\section*{Removing a silicon nitride deposit: response of the bounds on NF$_3$ use and clean time}

\paragraph{The question.}
The inner surfaces of a large display-panel reactor carry a silicon nitride deposit of area $A$, thickness $h$, mass density $\rho$ and molar formula mass $M$. It is removed with NF$_3$ fed at a constant molar flow $Q$. If each formula unit needs $z$ fluorine atoms, the amount $n$ of NF$_3$ fed and the clean time $t$ obey
\begin{equation}\label{eq:bound}
n\ge n_{\min}=\frac{z\rho hA}{3M},\qquad t\ge t_{\min}=\frac{z\rho hA}{3MQ}.
\end{equation}
One condition is changed at a time. In which direction and by how much do the bounds move, and does the clean time move with them? A prime marks the changed case.

\paragraph{On the inequality sign.}
The premises are these. Silicon leaves as SiF$_4$, the nitrogen of the deposit as N$_2$, and its hydrogen, if any, as HF. All fluorine comes from the feed: the deposit, the walls and the initial gas hold none. The clean ends when the whole deposit is gone.

The deposit contains $n_d=\rho hA/M$ moles of formula units, so its products bind $zn_d$ moles of fluorine atoms. The feed has supplied $3n$ moles. Let $W$ be the amount of fluorine atoms that end up anywhere else, for example as unreacted NF$_3$, as F or F$_2$, or on the walls. Conservation of fluorine gives
\begin{equation}\label{eq:balance}
3n=zn_d+W,\qquad W\ge0.
\end{equation}
Dropping $W$ gives the first bound in \eqref{eq:bound}, and $n=Qt$ gives the second. No rate law has entered. The utilisation
\begin{equation}\label{eq:eta}
\eta=\frac{zn_d}{3n}=\frac{n_{\min}}{n}=\frac{t_{\min}}{t}\le1
\end{equation}
is the share of the fed fluorine that ends in the products of the deposit.

\paragraph{On where $z$ comes from.}
The products fix $z$. For Si$_3$N$_4$,
\begin{equation}
\mathrm{Si_3N_4}+4\,\mathrm{NF_3}\longrightarrow3\,\mathrm{SiF_4}+4\,\mathrm{N_2},
\end{equation}
so $z=12$. Two of the four N$_2$ molecules are accounted for by the deposit and two by the feed. For a general composition, written per silicon atom,
\begin{equation}
\mathrm{SiN}_x\mathrm{H}_y+\frac{4+y}{3}\,\mathrm{NF_3}\longrightarrow\mathrm{SiF_4}+y\,\mathrm{HF}+\left(\frac{x}{2}+\frac{4+y}{6}\right)\mathrm{N_2},
\end{equation}
and the fluorine demand per unit mass is
\begin{equation}\label{eq:zm}
\frac{z}{M}=\frac{4+y}{M_{\rm Si}+xM_{\rm N}+yM_{\rm H}},
\end{equation}
where $M_{\rm Si}$, $M_{\rm N}$ and $M_{\rm H}$ are the molar masses of the atoms. Writing SiN$_{4/3}$ for Si$_3$N$_4$ divides both $z$ and $M$ by 3 and leaves the bounds unchanged, provided that both refer to the same formula unit.

\paragraph{On the reference case.}
Take a model deposit of composition Si$_3$N$_4$ with an assumed density of 2.8 g/cm$^3$; the numerical results below belong to this model. Let $A$ be 20 m$^2$, $h$ be 2000 nm and $Q$ be 0.015 mol/s. A flow stated as a standard volume per time is $QRT_s/p_s$, with $R$ the gas constant. With the convention that $T_s$ is 273.15 K and $p_s$ is 101325 Pa, this flow is 336 standard cm$^3$/s.

The atomic masses of Si, N, H and F are 28.085, 14.007, 1.008 and 18.998 amu, so $M$ is 140.28 g/mol. The deposit has a mass of 112 g and contains 0.798 mol of formula units. It requires at least 3.19 mol of NF$_3$, or 227 g, and at least 213 s.

\paragraph{On reading off a response.}
The logarithmic differential of \eqref{eq:bound} is
\begin{equation}\label{eq:log}
d\ln t_{\min}=d\ln\frac{z}{M}+d\ln\rho+d\ln h+d\ln A-d\ln Q,
\end{equation}
and that of $n_{\min}$ is the same without the last term. For a small change, the relative changes add with these signs. For a finite change, the ratios of the factors multiply.

\paragraph{Change 1: the deposit is a quarter thicker.}
\emph{Reasoning.} There is a quarter more silicon to carry away, and fluorine arrives no faster. Both bounds rise by a quarter.

\emph{Calculation.} With $h'=5h/4$, the least amount is 3.99 mol and the least time 266 s. The same proportionality settles the choice of cleaning interval at the level of the bound. If each panel adds the same thickness, cleaning half as often doubles $n_{\min}$ per clean and leaves it unchanged per panel.

\paragraph{Change 2: every length of the reactor grows by a fifth.}
\emph{Reasoning.} At fixed deposit thickness the coated area grows as the square of the length. The bounds should rise by two fifths to first order, and by more once the square is taken in full.

\emph{Calculation.} The ratio $A'/A=(6/5)^2$ is 1.44. The least amount becomes 4.60 mol and the least time 307 s. Since $t_{\min}$ contains flow and area through $Q/A$, raising the flow to 0.0216 mol/s restores the reference value of $t_{\min}$. It does not restore $n_{\min}$.

\paragraph{Change 3: the flow is doubled.}
\emph{Reasoning.} The demand is a number of atoms, which does not depend on how fast they are delivered. The amount $n_{\min}$ stays fixed and $t_{\min}$ halves.

\emph{Calculation.} The least time falls to 106 s. Read backwards, \eqref{eq:bound} says that a target time $t_*$ requires $Q\ge n_{\min}/t_*$. A target of 120 s needs at least 0.0266 mol/s, which the doubled flow exceeds. The condition is necessary; the rate model below shows that it is not sufficient.

\paragraph{Change 4: pressure, temperature or argon is changed.}
\emph{Reasoning.} None of these alters the number of silicon atoms on the walls. Thermal expansion changes $\rho$, $h$ and $A$ but preserves their product, the mass. At fixed $Q$ and fixed products, neither bound responds.

\emph{Calculation.} Every term in \eqref{eq:log} vanishes or cancels, and $t_{\min}$ remains 213 s. If argon instead replaces half of the NF$_3$ at fixed total flow, then $Q'=Q/2$ and $t_{\min}$ doubles to 426 s, with $n_{\min}$ unchanged. A question about dilution therefore has to say which flow is held.

\paragraph{Change 5: the deposit is richer in silicon.}
Let $x$ fall from $4/3$ to 1, with $y=0$ and with $\rho$, $h$ and $A$ fixed.

\emph{Reasoning.} Nitrogen adds mass and takes no fluorine. With less of it, the same mass holds more silicon, so the bounds rise. From \eqref{eq:zm},
\begin{equation}
\frac{\partial\ln(z/M)}{\partial x}=-\frac{M_{\rm N}}{M_{\rm Si}+xM_{\rm N}+yM_{\rm H}}.
\end{equation}
With $M_1=M_{\rm Si}+\tfrac43M_{\rm N}$, the first-order rise is $M_{\rm N}/(3M_1)$, or 10.0\%.

\emph{Calculation.} The full ratio is $M_1/(M_{\rm Si}+M_{\rm N})$, a rise of 11.1\%, and $t_{\min}$ becomes 237 s. If the number of silicon atoms were held instead of the mass, the response would be zero, because $z=4$ per silicon atom for every $x$.

\paragraph{Change 6: the deposit contains hydrogen.}
Let $y$ rise from 0 to $1/3$, with $x=4/3$ and the same mass of deposit.

\emph{Reasoning.} Two effects compete. Each hydrogen atom takes one fluorine atom, but its mass displaces some silicon. Their balance is
\begin{equation}
\frac{\partial\ln(z/M)}{\partial y}=\frac{M_{\rm Si}+xM_{\rm N}-4M_{\rm H}}{(4+y)(M_{\rm Si}+xM_{\rm N}+yM_{\rm H})}.
\end{equation}
This is positive because $M_{\rm Si}>4M_{\rm H}$. The bounds rise, though by less than the $1/12$ by which $z$ rises.

\emph{Calculation.} The ratio is
\begin{equation}
\frac{t'_{\min}}{t_{\min}}=\frac{13}{12}\,\frac{M_1}{M_1+M_{\rm H}/3},
\end{equation}
a rise of 7.6\%, to 229 s. A simultaneous fall in density of 7.0\% would cancel it. The sign depends on the premise about products. If the hydrogen left as H$_2$, the factor $13/12$ would be absent and the bounds would fall by 0.71\%. When the division of hydrogen between HF and H$_2$ is unknown, this smaller value is the bound that holds for every division.

\paragraph{Change 7: F$_2$ replaces NF$_3$.}
\emph{Reasoning.} The 3 in \eqref{eq:bound} counts fluorine atoms per feed molecule and now becomes 2. More moles are needed. The mass needed falls, since the same fluorine comes without nitrogen.

\emph{Calculation.} The least amount rises by half, to 4.79 mol, and at equal molar flow the least time rises to 319 s. The least mass of gas is multiplied by $3M_{\rm F}/(M_{\rm N}+3M_{\rm F})$, with $M_{\rm F}$ the molar mass of atomic fluorine. This factor is 0.803, giving 182 g.

\paragraph{Change 8: the flow starts with a ramp.}
Let the flow rise linearly from zero to $Q$ over a time $\tau\le2t_{\min}$ and then stay constant.

\emph{Reasoning.} During the ramp the mean flow is $Q/2$, so half of the ramp time is lost. The demand is the same.

\emph{Calculation.} The amount fed is now the time integral of the flow, which for $t\ge\tau$ is $Q(t-\tau/2)$. Requiring it to reach $n_{\min}$ gives
\begin{equation}
t\ge t_{\min}+\frac{\tau}{2}.
\end{equation}
A ramp of 20 s raises the bound by 4.7\%, to 223 s.

\paragraph{Change 9: part of the NF$_3$ passes through intact.}
\emph{Reasoning.} If no more than a fraction $f$ of the feed is ever decomposed, the remainder contributes to $W$. The bounds \eqref{eq:bound} remain true, but larger ones can be proved.

\emph{Calculation.} Putting $W\ge3(1-f)n$ into \eqref{eq:balance} gives $3fn\ge zn_d$, so
\begin{equation}
n\ge\frac{n_{\min}}{f},\qquad t\ge\frac{t_{\min}}{f}.
\end{equation}
For an assumed $f$ of 0.8, a loss of 20\% of the feed raises both bounds by 25\%, and the least time is 266 s.

\paragraph{Change 10: the same deposit is spread unevenly.}
Let half of the area carry $3h/2$ and the other half $h/2$.

\emph{Reasoning.} The balance counts total atoms, so $h$ in \eqref{eq:bound} is the mean thickness and the bounds do not move. They can be sharpened if fluorine cannot be redirected from cleared surfaces to coated ones.

\emph{Calculation.} Add the premise that no surface element can draw more than its even share of the feed, $3Q/A$ moles of fluorine atoms per area and time. The thickest part needs $z\rho h_{\max}/M$ per area, so
\begin{equation}
t\ge\frac{z\rho h_{\max}A}{3MQ}=\frac{h_{\max}}{h}\,t_{\min}.
\end{equation}
The least time rises by half, to 319 s, and the utilisation is at most $2/3$.

\paragraph{On whether the clean time follows its bound.}
By \eqref{eq:eta}, $t=t_{\min}/\eta$, so the response of $t$ needs a model for $\eta$. Take a uniform Si$_3$N$_4$ deposit whose area stays constant until it is gone. Each NF$_3$ molecule is split into three F atoms and half an N$_2$ molecule before entry, and the atoms do not recombine. The gas is ideal, well mixed and steady throughout the clean. Its pressure $p$ is held fixed, and it shares the temperature $T$ of the surfaces. The deposit consumes $\kappa c$ moles of F per area and time, where $c$ is the molar concentration of F and $\kappa$ a rate coefficient. Thus $\kappa Ac=3Q\eta$.

The split feed brings $7Q/2$ moles of gas per time, and argon may add $Q_{\rm Ar}$. The surface reaction
\begin{equation}
\mathrm{Si_3N_4}+12\,\mathrm{F}\longrightarrow3\,\mathrm{SiF_4}+2\,\mathrm{N_2}
\end{equation}
turns 12 moles of gas into 5. The exhaust flow is therefore
\begin{equation}
Q_{\rm out}=Q_{\rm Ar}+\frac72Q-\frac{7}{12}\,3Q\eta=\frac72Q\left(1+a-\frac{\eta}{2}\right),\qquad a=\frac{2Q_{\rm Ar}}{7Q}.
\end{equation}
It carries the unused fluorine at mole fraction $cRT/p$, so $3Q(1-\eta)=Q_{\rm out}\,cRT/p$. Eliminating $c$ gives
\begin{equation}\label{eq:D}
1-\eta=D\eta\left(1+a-\frac{\eta}{2}\right),\qquad D=\frac{7QRT}{2p\kappa A}.
\end{equation}
The number $D$ compares the volume flow of the split feed with $\kappa A$, the volume that the deposit clears of fluorine per time. In terms of $g=1/\eta=t/t_{\min}$ and $b=1+D(1+a)$, this reads $g^2-bg+D/2=0$. The left side is negative at $g=1$, so one root lies on each side of 1, and \eqref{eq:eta} selects the larger:
\begin{equation}\label{eq:g}
g=\frac{b+\sqrt{b^2-2D}}{2},\qquad g\big|_{a=0}=\frac{1+D+\sqrt{1+D^2}}{2}.
\end{equation}

\paragraph{On the signs in this model.}
Differentiating \eqref{eq:g} at $a=0$ gives
\begin{equation}\label{eq:sigma}
\sigma=\frac{\partial\ln g}{\partial\ln D}=\frac12\left(1+\frac{D-1}{\sqrt{1+D^2}}\right),\qquad\frac{\partial\ln g}{\partial a}=\frac{D}{\sqrt{1+D^2}}.
\end{equation}
Since $|D-1|<\sqrt{1+D^2}$ for $D>0$, the exponent $\sigma$ lies between 0 and 1. For a deposit of fixed composition and density, without argon, \eqref{eq:log} and \eqref{eq:D} combine to
\begin{equation}
d\ln t=d\ln h+(1-\sigma)\,(d\ln A-d\ln Q)+\sigma\,(d\ln T-d\ln p-d\ln\kappa).
\end{equation}
Thickness acts on the time as it acts on the bound. Area acts less than proportionally, because a larger surface captures a larger share of the fluorine. More flow shortens the clean less than proportionally, so the consumption $n=Qt$ rises, with exponent $\sigma$. Higher pressure concentrates the fluorine and shortens the clean; added argon dilutes it and lengthens the clean.

For heating, take $\kappa\propto\exp(-E_a/k_BT)$, with activation energy $E_a$ and Boltzmann constant $k_B$. Then $d\ln D/d\ln T=1-E_a/(k_BT)$. Heating shortens the clean when $E_a>k_BT$, where the faster reaction outweighs the expansion of the gas.

\paragraph{On the sizes in this model.}
Let the reference case run without argon at 200 Pa and 400 K, with an assumed $\kappa$ of 0.05 m/s at that temperature and an assumed $E_a$ of 0.2 eV, which exceeds $k_BT$. Then $D$ is 0.873, $\sigma$ is 0.452 and the utilisation is 0.625. The clean takes 341 s and uses 5.11 mol of NF$_3$.

The estimates in the table multiply the ratio of the bounds by $(D'/D)^\sigma$, or for argon by $1+aD/\sqrt{1+D^2}$. The last two columns use \eqref{eq:g} in full.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $t'_{\min}/t_{\min}$ & estimated $t'/t$ & $t'/t$ & $n'/n$\\
\hline
Flow doubled & $1/2$ & 0.684 & 0.743 & 1.487\\
Lengths times $6/5$ & 1.44 & 1.221 & 1.249 & 1.249\\
Pressure doubled & 1 & 0.731 & 0.790 & 0.790\\
Heated to 450 K & 1 & 0.788 & 0.825 & 0.825\\
Argon added, $Q_{\rm Ar}=Q$ & 1 & 1.188 & 1.182 & 1.182\\
\hline
\end{tabular}
\end{center}

Each sign is as predicted. The first four estimates lie below the full results because
\begin{equation}
\frac{d\sigma}{dD}=\frac{1+D}{2(1+D^2)^{3/2}}>0,
\end{equation}
so that $\ln g$ is convex in $\ln D$ and lies above its tangent. In the last three rows the clean time changes while its bound stays fixed.

\paragraph{On raising the flow without limit.}
As $Q\to\infty$, the bound $t_{\min}$ tends to zero. In the model without argon $g/D\to1$, and the clean time decreases towards
\begin{equation}
t_\infty=t_{\min}D=\frac{7z\rho hRT}{6Mp\kappa},
\end{equation}
which contains neither $Q$ nor $A$. It is the time needed to remove the thickness $h$ in undepleted feed gas, whose fluorine mole fraction is $6/7$. In the reference case $t_\infty$ is 186 s, longer than the target of 120 s. The doubled flow of Change 3 satisfies the stoichiometric condition for that target, yet at this pressure and temperature no flow meets it in the model.

The clean time follows its bound $t_{\min}$ at low flow and levels off towards $t_\infty$ at high flow, while the bound keeps falling as $1/Q$. The figure shows both against $Q$ for the reference deposit at 400 K without argon, with the model evaluated at the reference pressure $p$ of 200 Pa and at $2p$. Doubling the pressure leaves the bound unchanged but halves the limiting time to 92.9 s, so a large enough flow then meets the target of 120 s.

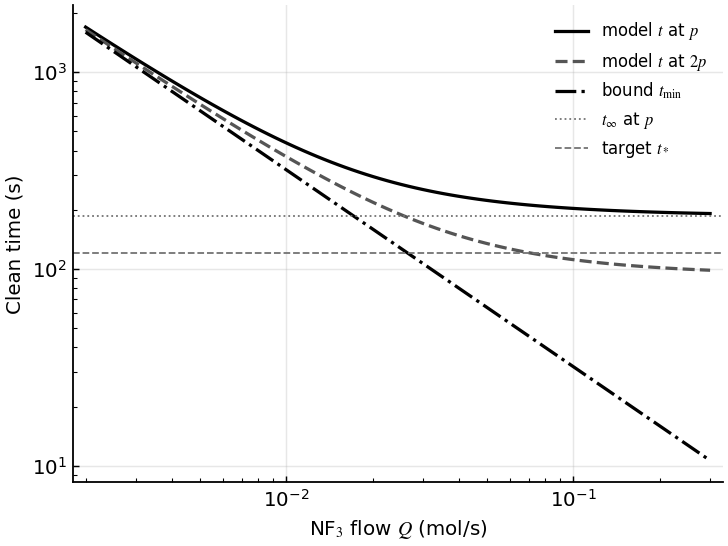

